\section*{Ge-assisted removal: selectivity from two illustrative alloy values}

\textbf{Data.} I have a Si$_{1-x}$Ge$_x$ surface with $x=1/2$ at 600~K, each removable atom held by three back-bonds. The two values below are made for this exercise and rounded as output of a kinetic calculation would be. Their standard errors are independent.
\begin{itemize}
\item Parallel removal, all sites exposed at once: initial rate per site $r=$ 12.4 $\pm$ 0.3~s$^{-1}$.
\item Sequential removal, each site exposed after the previous atom has left: mean waiting time per atom $w=$ 0.94 $\pm$ 0.02~s.
\end{itemize}
From these I want the barrier lowering $\varepsilon$ per Ge neighbour, the silicon rate constant $k_0$, and the selectivity to Si in both modes.

\textbf{Model.} I take each of $z$ neighbours to be Ge independently with probability $x$. A site with $n$ Ge neighbours loses its atom by a first-order step with
\begin{equation}
k_n=k_0e^{nb},\qquad b=\frac{\varepsilon}{k_BT},\qquad \varepsilon>0 .
\end{equation}
The species of the leaving atom does not enter, so pure Si has rate constant $k_0$. Selectivity is the alloy removal rate divided by the Si rate in the same mode.

In parallel removal the rates average, $r=\langle k_n\rangle$. In sequential removal the times average, $w=\langle 1/k_n\rangle$, and the rate is $1/w$. Independence turns each average into a product of $z$ equal factors:
\begin{equation}
S_{\rm par}=\frac{r}{k_0}=(1-x+xe^{b})^z,\qquad
S_{\rm seq}=\frac{1}{k_0w}=(1-x+xe^{-b})^{-z}.
\end{equation}

\textbf{Inversion.} With $x=1/2$ and $z=3$, the product of my data is free of $k_0$, and their ratio then gives $k_0$:
\begin{equation}
rw=\frac{S_{\rm par}}{S_{\rm seq}}=\cosh^6\frac b2,\qquad
\frac rw=k_0^2S_{\rm par}S_{\rm seq}=k_0^2e^{3b}.
\end{equation}
The product is even in $b$; the premise $\varepsilon>0$ selects the positive root:
\begin{equation}
b=2\,\mathrm{arcosh}\,(rw)^{1/6},\qquad
k_0=\sqrt{\frac rw}\;e^{-3b/2}.
\end{equation}

\textbf{Errors.} I write $\sigma_r$ and $\sigma_w$ for the standard errors, $a=\sigma_r/r$, $c=\sigma_w/w$ and $t=\tanh(b/2)$. Differentiating $\ln(rw)=6\ln\cosh(b/2)$ gives $d\ln(rw)=3t\,db$. To first order,
\begin{equation}
\sigma_b=\frac{\sqrt{a^2+c^2}}{3t},\qquad \sigma_\varepsilon=k_BT\,\sigma_b .
\end{equation}
For $k_0$ I must keep the correlation between $b$ and $r/w$:
\begin{equation}
d\ln k_0=-\frac12\left(\frac1t-1\right)d\ln r-\frac12\left(\frac1t+1\right)d\ln w .
\end{equation}
The two terms add in quadrature. The selectivities depend on $b$ alone, so
\begin{equation}
\frac{\sigma_{S_{\rm par}}}{S_{\rm par}}=\frac{1+t}{2t}\sqrt{a^2+c^2},\qquad
\frac{\sigma_{S_{\rm seq}}}{S_{\rm seq}}=\frac{1-t}{2t}\sqrt{a^2+c^2}.
\end{equation}
Their ratio, sequential to parallel, is $(1-t)/(1+t)=e^{-b}$: the sequential selectivity has the smaller relative error.

\textbf{Result.}
\begin{itemize}
\item $\varepsilon=$ 100.1 $\pm$ 0.7~meV
\item $k_0=$ 0.199 $\pm$ 0.005~s$^{-1}$
\item $S_{\rm par}=$ 62.2 $\pm$ 2.3
\item $S_{\rm seq}=$ 5.34 $\pm$ 0.03
\end{itemize}

Putting the mean barrier into a single rate constant would give $e^{zxb}=e^{3b/2}=$ 18.2. Since $S_{\rm par}S_{\rm seq}=e^{3b}$, this is the geometric mean of the two selectivities and lies between them.

The two selectivities coincide for pure Si and pure Ge and separate in between, where the parallel one lies above the mean-barrier estimate $e^{zxb}$ and the sequential one below it. All three are plotted on a logarithmic scale against the Ge fraction $x$, with $z=3$, $T=$ 600~K and the fitted $\varepsilon=$ 100.1~meV held fixed; the vertical line marks the composition of my data.

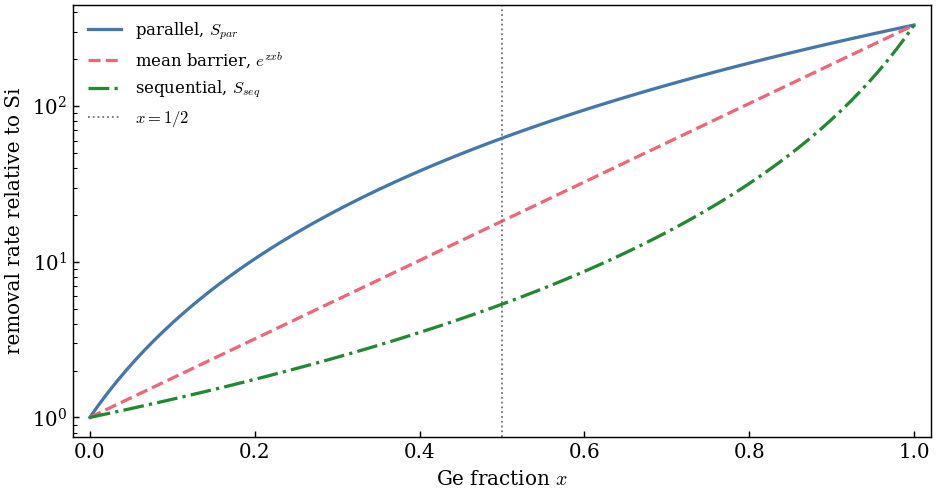

